# Interface stress from curvature and X-ray strain

For a stack of $N$ bilayers of period $L$ whose internal interfaces all carry the same isotropic interface stress $f$,

$$\sigma_c-\sigma_X=\frac{2f}{L}+\frac{\Delta f}{NL}.\tag{1}$$

Here $\sigma_c$ is the mean film stress inferred from the curvature of the substrate, and $\sigma_X$ is the thickness average of the layer stresses inferred from lattice strain. The quantity $\Delta f$ collects the terms from the outer boundaries of the stack. Comments 1 to 8 derive (1), comments 9 to 13 draw its consequences, and comment 14 applies it to a model Au/Ni multilayer.

### 1. On the premises

Tension is positive. The axis $z$ is normal to the film and points from the substrate into it.

- **Stack.** Layers A and B, of thicknesses $t_A$ and $t_B$, alternate, with A deposited first. The period is $L=t_A+t_B$ and the film thickness is $H=NL$. The layers are flat, continuous and bonded without slip to each other and to the substrate.
- **Substrate.** It is a homogeneous, linear elastic plate of thickness $h$, isotropic in its plane, with biaxial modulus $M_s$. It has free edges and no external load. Linear plate theory applies: strains and slopes are small, and normals stay straight and normal. We treat the laterally uniform state away from the edges and take the thin-film limit $H/h\to0$.
- **Layers.** Each layer is a linear elastic cubic crystal with a [111] axis along $z$ and a uniform, equibiaxial in-plane strain in its interior. All layers of one kind are in the same state. Grains may be rotated about $z$, and their boundaries are assigned no stress of their own.
- **Interfaces.** Each internal interface carries the same isotropic stress $f$, defined in comment 2. The regions disturbed by neighbouring interfaces do not overlap.
- **Readings.** Curvature is read before and after deposition at one temperature, with the rear face of the substrate unchanged. Diffraction supplies the lattice spacings of the layer interiors, for A and B separately, in the same state as the second curvature reading.

### 2. On what $f$ means

Let $\sigma(z)$ be the in-plane stress, averaged over the plane at height $z$. Across an interface it passes from the interior value $\sigma_A$ to the interior value $\sigma_B$. Choose a dividing plane $z_0$, and heights $z_-$ and $z_+$ in the interiors of A and B. The interface stress is the force per unit length that two uniform layers meeting at $z_0$ leave unaccounted for:

$$f=\int_{z_-}^{z_0}[\sigma(z)-\sigma_A]\,dz+\int_{z_0}^{z_+}[\sigma(z)-\sigma_B]\,dz.\tag{2}$$

The integrands vanish in the interiors, so $f$ does not depend on $z_-$ or $z_+$. Its unit is N/m, which equals J/m². An interface with $f>0$ pulls inward on whatever holds its edge.

To connect $f$ with energy, stretch both adjoining layers by $d\varepsilon$ along $x$ and along $y$, reversibly, at fixed temperature and fixed numbers of atoms. On an area $S$ each of the two directions contributes the work $S\,d\varepsilon\int\sigma\,dz$. The normal stress does no work, because it vanishes (comment 3). Subtracting the work done on the two uniform layers leaves the change of the excess free energy $\gamma S$, where $\gamma$ is counted per unit of current area:

$$d(\gamma S)=2fS\,d\varepsilon .$$

With $\varepsilon$ measured from the present state, $S$ is proportional to $(1+\varepsilon)^2$. Differentiating at $\varepsilon=0$ gives the Shuttleworth relation for equibiaxial strain,

$$f=\gamma+\frac12\frac{d\gamma}{d\varepsilon}.\tag{3}$$

Because of the derivative, a positive $\gamma$ does not fix the sign of $f$.

### 3. On why the layers are in plane stress

Linear theory imposes equilibrium on the flat geometry. With no lateral variation, the balance of normal forces reads $\partial\sigma_{zz}/\partial z=0$. A flat interface with uniform $f$ exerts no normal force, so $\sigma_{zz}$ is continuous across it. The free surface has $\sigma_{zz}=0$, and therefore $\sigma_{zz}=0$ in every layer and in the substrate.

### 4. On counting the forces

Cut the film along a plane normal to $x$ and add up the forces per unit width that cross the cut. There are $N$ layers of each kind, and these $2N$ layers are separated by $2N-1$ internal interfaces. The top surface carries a stress $f_t$ and the boundary with the substrate a stress $f_b$, both defined as excesses in the manner of (2). The total is

$$F=N(\sigma_At_A+\sigma_Bt_B)+(2N-1)f+f_t+f_b.\tag{4}$$

Each layer and each boundary will be called a sheet. Sheet $j$ carries the force $F_j$ per unit width at a height $\zeta_j$ above the front face of the substrate, so that $F=\sum_jF_j$ and $0\le\zeta_j\le H$. For a layer, $\zeta_j$ is its mid-height, because its stress is uniform.

### 5. On why curvature responds to every sheet

Measure $z$ from the mid-plane of the substrate and write its in-plane strain as

$$\varepsilon(z)=\varepsilon_0-\kappa z .$$

With this convention $\kappa>0$ makes the coated face, at $z=h/2$, concave. The elastic energy density is $\tfrac12(\sigma_{xx}\varepsilon_{xx}+\sigma_{yy}\varepsilon_{yy})=M_s\varepsilon^2$. The substrate energy per unit area is then

$$U_s=\int_{-h/2}^{h/2}M_s(\varepsilon_0-\kappa z)^2\,dz=M_s\left(h\varepsilon_0^2+\frac{h^3\kappa^2}{12}\right).$$

Now vary $\varepsilon_0$ and $\kappa$ about equilibrium. Since nothing slips, sheet $j$ is strained by $\delta\varepsilon_0-(h/2+\zeta_j)\,\delta\kappa$, and its free energy changes by $2F_j$ times that strain. By comment 2 this rule is the same for an interface as for a layer. The rear face, with surface stress $f_r$, lies at $z=-h/2$. The total free energy is stationary when

$$\delta U_s+2\sum_jF_j\left[\delta\varepsilon_0-\left(\frac h2+\zeta_j\right)\delta\kappa\right]+2f_r\left[\delta\varepsilon_0+\frac h2\,\delta\kappa\right]=0 .$$

The two variations are independent, so the coefficient of $\delta\kappa$ vanishes by itself:

$$\frac{M_sh^3}{6}\,\kappa=h\left[\sum_jF_j\left(1+\frac{2\zeta_j}{h}\right)-f_r\right].$$

Before deposition the same equation holds with a single sheet at $\zeta=0$, namely the bare front surface with stress $f_0$. Subtracting that equation removes $f_r$ and gives the change of curvature,

$$\Delta\kappa=\frac{6}{M_sh^2}\left[\sum_jF_j\left(1+\frac{2\zeta_j}{h}\right)-f_0\right].\tag{5}$$

The lever-arm factor changes each term of the sum by a fraction of at most $2H/h$. In the thin-film limit it becomes 1, and (5) reduces to Stoney's equation. The curvature-derived mean stress is defined by that equation:

$$\sigma_c\equiv\frac{M_sh^2\,\Delta\kappa}{6H}=\frac{F-f_0}{H}.\tag{6}$$

No film modulus appears, because the $F_j$ are the forces in the final, bent state. The elastic relaxation of the film caused by bending is already contained in them, and diffraction probes that same state.

### 6. On turning strain into layer stress

Let $\mathbf n=(1,1,1)/\sqrt3$ be the film normal in the cubic axes of a grain. Let $\varepsilon_\parallel$ and $\varepsilon_\perp$ be the in-plane and normal strains, measured from the stress-free lattice. Take the strain tensor

$$\varepsilon_{ij}=\varepsilon_\parallel\delta_{ij}+(\varepsilon_\perp-\varepsilon_\parallel)\,n_in_j .$$

Its diagonal elements all equal $(2\varepsilon_\parallel+\varepsilon_\perp)/3$, and its off-diagonal elements all equal $(\varepsilon_\perp-\varepsilon_\parallel)/3$. Hooke's law for a cubic crystal reads $\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33})$ and $\sigma_{12}=2C_{44}\varepsilon_{12}$, with cyclic permutations. The diagonal and off-diagonal stresses are therefore

$$p=\tfrac13(C_{11}+2C_{12})(2\varepsilon_\parallel+\varepsilon_\perp),\qquad q=\tfrac23C_{44}(\varepsilon_\perp-\varepsilon_\parallel).$$

In tensor form, $\sigma_{ij}=(p-q)\delta_{ij}+3q\,n_in_j$. This stress has no shear on the plane of the film, a normal component $p+2q$, and the value $p-q$ along every in-plane direction. Both tensors are unchanged by rotation about $\mathbf n$. Grains rotated about $z$ thus share one strain and one stress, and the state satisfies compatibility and equilibrium at their boundaries.

Comment 3 requires $p+2q=0$, which gives

$$\varepsilon_\perp=-D\,\varepsilon_\parallel,\qquad D=\frac{2(C_{11}+2C_{12})-4C_{44}}{C_{11}+2C_{12}+4C_{44}}.\tag{7}$$

The in-plane stress is then $p-q=-3q$. In terms of the distortion $\eta=\varepsilon_\parallel-\varepsilon_\perp=(1+D)\,\varepsilon_\parallel$, it is

$$\sigma=2C_{44}\,\eta=M\varepsilon_\parallel,\qquad M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.\tag{8}$$

### 7. On what diffraction supplies

Bragg's law gives the spacing $d$ of lattice planes whose unit normal $\mathbf m$ makes an angle $\psi$ with the film normal. To first order, their strain is $m_i\varepsilon_{ij}m_j=\varepsilon_\parallel+(\varepsilon_\perp-\varepsilon_\parallel)\cos^2\psi$, with summation over repeated indices. Multiply $d$ by the square root of the sum of the squared Miller indices to obtain an apparent lattice parameter $a(\psi)$. If $a_0$ is the stress-free lattice parameter, then

$$a(\psi)=a_0\left(1+\varepsilon_\perp+\eta\sin^2\psi\right).\tag{9}$$

The slope of $a$ against $\sin^2\psi$ is $a_0\eta$, so two inclinations determine it. The {111} planes provide such a pair, at $\sin^2\psi=0$ and $8/9$. Equation (8) then yields $\sigma_A$ and $\sigma_B$, and we define

$$\sigma_X\equiv\frac{\sigma_At_A+\sigma_Bt_B}{L}.\tag{10}$$

Each strain is converted with the stiffness of its own layer before the average is taken. The spacings belong to the interiors, where the integrands of (2) vanish, so (10) contains no sheet force of an interface.

### 8. On the subtraction

By (10), the first term of (4) is $NL\sigma_X$. Write $(2N-1)f$ as $2Nf-f$ and insert (4) into (6):

$$\sigma_c=\frac{NL\sigma_X+2Nf+(f_t+f_b-f_0-f)}{NL}.$$

This is (1), with

$$\Delta f=f_t+f_b-f_0-f.\tag{11}$$

The four terms stand for the new top surface, the new boundary with the substrate, the bare surface that was covered, and the one interface by which the stack falls short of $2N$. Solving for the interface stress gives

$$f=\frac L2(\sigma_c-\sigma_X)-\frac{\Delta f}{2N}.\tag{12}$$

At fixed $\Delta f$ the last term vanishes as $N\to\infty$, leaving

$$\boxed{\sigma_c-\sigma_X=\frac{2f}{L}}$$

The factor 2 counts the interfaces in one period. The factor 2 from the two in-plane directions multiplies layers and interfaces alike and has been absorbed in (5). The difference is signed: in this limit $\sigma_c$ exceeds $\sigma_X$ for $f>0$ and lies below it for $f<0$. At finite $N$, the ratio of the outer term to the interface term in (1) is $\Delta f/(2Nf)$.

### 9. On why $f$ is not counted twice

Interfaces can strain the layers, and that strain does enter $\sigma_X$. Consider a detached stack that is held flat but carries no net in-plane force. Setting $F=0$ in (4) and letting $N\to\infty$ gives

$$\sigma_X=-\frac{2f}{L}.$$

Interfaces in tension then put the layers, on average, into compression. Diffraction registers this elastic response, which is a force in the layers and is distinct from the force in the interfaces that it balances. On a substrate, the two need not balance, and the substrate carries the remainder. Equation (4) lists each force once in either case, so (1) holds whatever the origin of $\sigma_A$ and $\sigma_B$.

### 10. On unequal interfaces and outer terms

Suppose the $N$ interfaces with B on A carry $f_1$, and the $N-1$ interfaces with A on B carry $f_2$. Their total is $N(f_1+f_2)-f_2$. Equation (1) then holds with $f=(f_1+f_2)/2$ and $\Delta f=f_t+f_b-f_0-f_2$. The term in $1/L$ measures the mean of the two interface stresses and does not separate them.

For a series of samples that share $f$ and $\Delta f$, multiply (1) by $H$:

$$H(\sigma_c-\sigma_X)=2Nf+\Delta f.$$

Against $N$ this is a straight line with slope $2f$ and intercept $\Delta f$. Likewise, at fixed $H$, the difference $\sigma_c-\sigma_X$ is linear in $1/L$, with slope $2f$ and intercept $\Delta f/H$. At fixed $N$, however, its slope against $1/L$ is $2f+\Delta f/N$, and the outer terms stay mixed with the interface stress.

### 11. On where the interface lies

Move the dividing plane in (2) a distance $b$ into B. Over that distance the subtracted stress changes from $\sigma_B$ to $\sigma_A$, so

$$f\to f-(\sigma_A-\sigma_B)\,b.\tag{13}$$

If both planes of a period are moved in this way, $t_A$ grows by $2b$ and $t_B$ shrinks by $2b$. Then $L\sigma_X$ rises by $2b(\sigma_A-\sigma_B)$, and the force per period, $L\sigma_X+2f$, is unchanged.

When $\sigma_A\ne\sigma_B$, a value of $f$ therefore belongs to a stated division of the period. We take $t_A$ to be the number of A atoms per unit area in one period, multiplied by the atomic volume in the interior of A, and we set $t_B=L-t_A$.

### 12. On changes between and after depositions

Add one bilayer to the stack. Suppose that it repeats the layer stresses and the top surface of the preceding one, and that the buried sheets keep their forces. By (4) and (6), the curvature increases by

$$\frac{6\,(L\sigma_X+2f)}{M_sh^2}.$$

This step is unchanged if $\sigma_X$ is raised by any amount $s$ while $f$ is lowered by $sL/2$. The curvature step per bilayer thus cannot determine $f$ without a separate value of $\sigma_X$.

After deposition, let the layer stresses relax while the thicknesses, $f$ and $\Delta f$ stay fixed. Equation (1) holds at each instant of mechanical equilibrium, so $\sigma_c$ and $\sigma_X$ change by equal amounts. Conversely, at fixed thicknesses and within the premises, a drift of their difference is a change of $2f+\Delta f/N$.

### 13. On how errors reach $f$

By (10) and (12), an error $\delta\sigma_i$ in the stress of layer $i$ changes the inferred $f$ by $-t_i\,\delta\sigma_i/2$. For an error $\delta\eta_i$ in the distortion, (8) gives

$$\delta f=-t_i\,C_{44,i}\,\delta\eta_i.\tag{14}$$

Next suppose that the value used for $a_0$ is too large by a small fraction $\beta$. If the stress is taken from the in-plane spacing alone, the inferred $\varepsilon_\parallel$ falls by $\beta$, to first order in $\beta$ and the strain. If it is taken from the slope of (9), the inferred $\eta$ falls by $\beta\eta$. The resulting errors are

$$\delta f_{\text{in-plane}}=\tfrac12t_iM_i\beta,\qquad \delta f_{\text{slope}}=\tfrac12t_i\sigma_i\beta.\tag{15}$$

The second is the first multiplied by the strain $\varepsilon_\parallel$ of that layer.

### 14. A model Au/Ni multilayer

Take 100 bilayers of period 4 nm, each with 2.4 nm of Au (layer A) and 1.6 nm of Ni (layer B). The film is 400 nm thick. The model substrate has an assumed thickness of 0.2 mm and an assumed biaxial modulus of 180 GPa. Both metals are assumed to be (111) oriented and to keep their bulk stiffnesses, for which we use the compiled room-temperature values listed by Blaschke.

The two distortions in the table and a curvature change of −0.05 m⁻¹ are made-up readings. The resulting $f$ belongs to this model and is not a measured property of Au/Ni interfaces.

| Quantity | Au | Ni |
|---|---|---|
| $C_{11}$ (GPa) | 192.44 | 248.1 |
| $C_{12}$ (GPa) | 162.98 | 154.9 |
| $C_{44}$ (GPa) | 42 | 124.2 |
| $D$, from (7) | 1.27 | 0.587 |
| $M$, from (8) (GPa) | 190 | 394 |
| Reading $\eta$ (%) | −0.4 | 0.5 |
| $\varepsilon_\parallel=\eta/(1+D)$ (%) | −0.177 | 0.315 |
| $\sigma=2C_{44}\eta$ (GPa) | -0.336 | 1.242 |
| Layer force $\sigma t$ (J/m²) | -0.806 | 1.987 |

Equation (10) gives $\sigma_X$ = 0.295 GPa, and (6) gives $\sigma_c$ = -0.150 GPa. Their difference is -0.445 GPa. Without the outer term, (12) yields

$f$ = **−0.890 J/m²**.

The preceding comments give the sensitivity of this value.

- **Outer boundaries.** For an assumed bound of 3 J/m² on $|\Delta f|$, the last term of (12) is at most 0.015 J/m² in magnitude.
- **Lever arms.** Solving (5) with every sheet at its own height, and with $f_t=f_b=f_0=f$ so that $\Delta f=0$, changes $f$ by 5.9 × 10⁻⁴ J/m².
- **Distortion reading.** An error of 0.0001 in the Ni distortion changes $f$ by −0.020 J/m², by (14).
- **Stress-free spacing.** A value of $a_0$ for Ni that is too large by 0.1 % changes $f$ by 9.9 × 10⁻⁴ J/m² when the slope is used. With the in-plane spacing alone the change is 0.32 J/m², by (15).
- **Dividing planes.** Moving each plane 0.1 nm into the Ni changes $f$ by 0.16 J/m², by (13).

In each period the two layers together carry a tensile force of 1.181 J/m², and the two interfaces carry a compressive force of -1.781 J/m². The interface force is the larger in magnitude, and the sum is -0.600 J/m². The layers of this model are therefore in tension on average, while the film as a whole pushes outward and bends the coated face convex.

The curvature-derived stress $\sigma_c$ passes through zero at a period of 6.0 nm, where the interfaces just cancel the force of the layers; at shorter periods, such as the 4 nm of the model, $\sigma_c$ and $\sigma_X$ have opposite signs. The plot shows both against $1/L$, from (1) without the outer term, with $f$ = −0.890 J/m², the two layer stresses and the ratio $t_A/L$ held at their model values. Under these conditions $\sigma_X$ stays at 0.295 GPa, while $\sigma_c$ falls away from it along a straight line of slope $2f$.

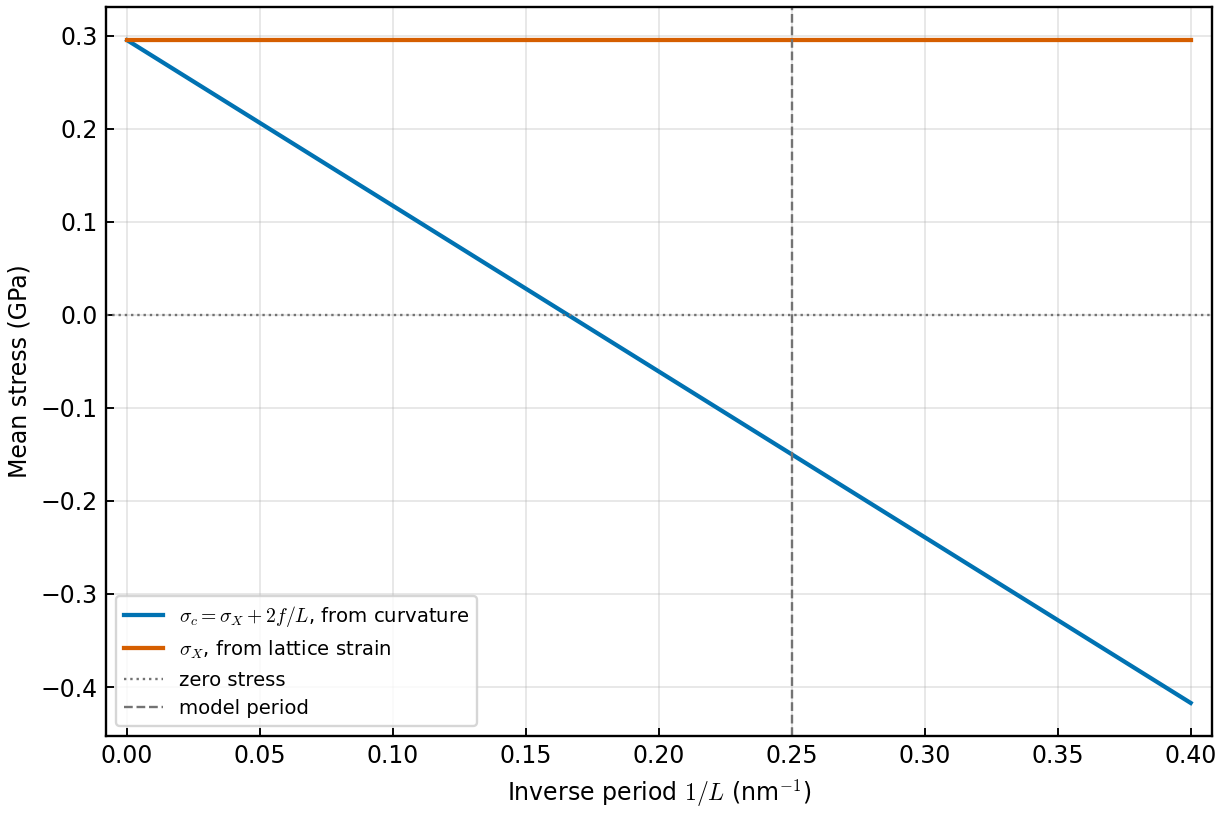

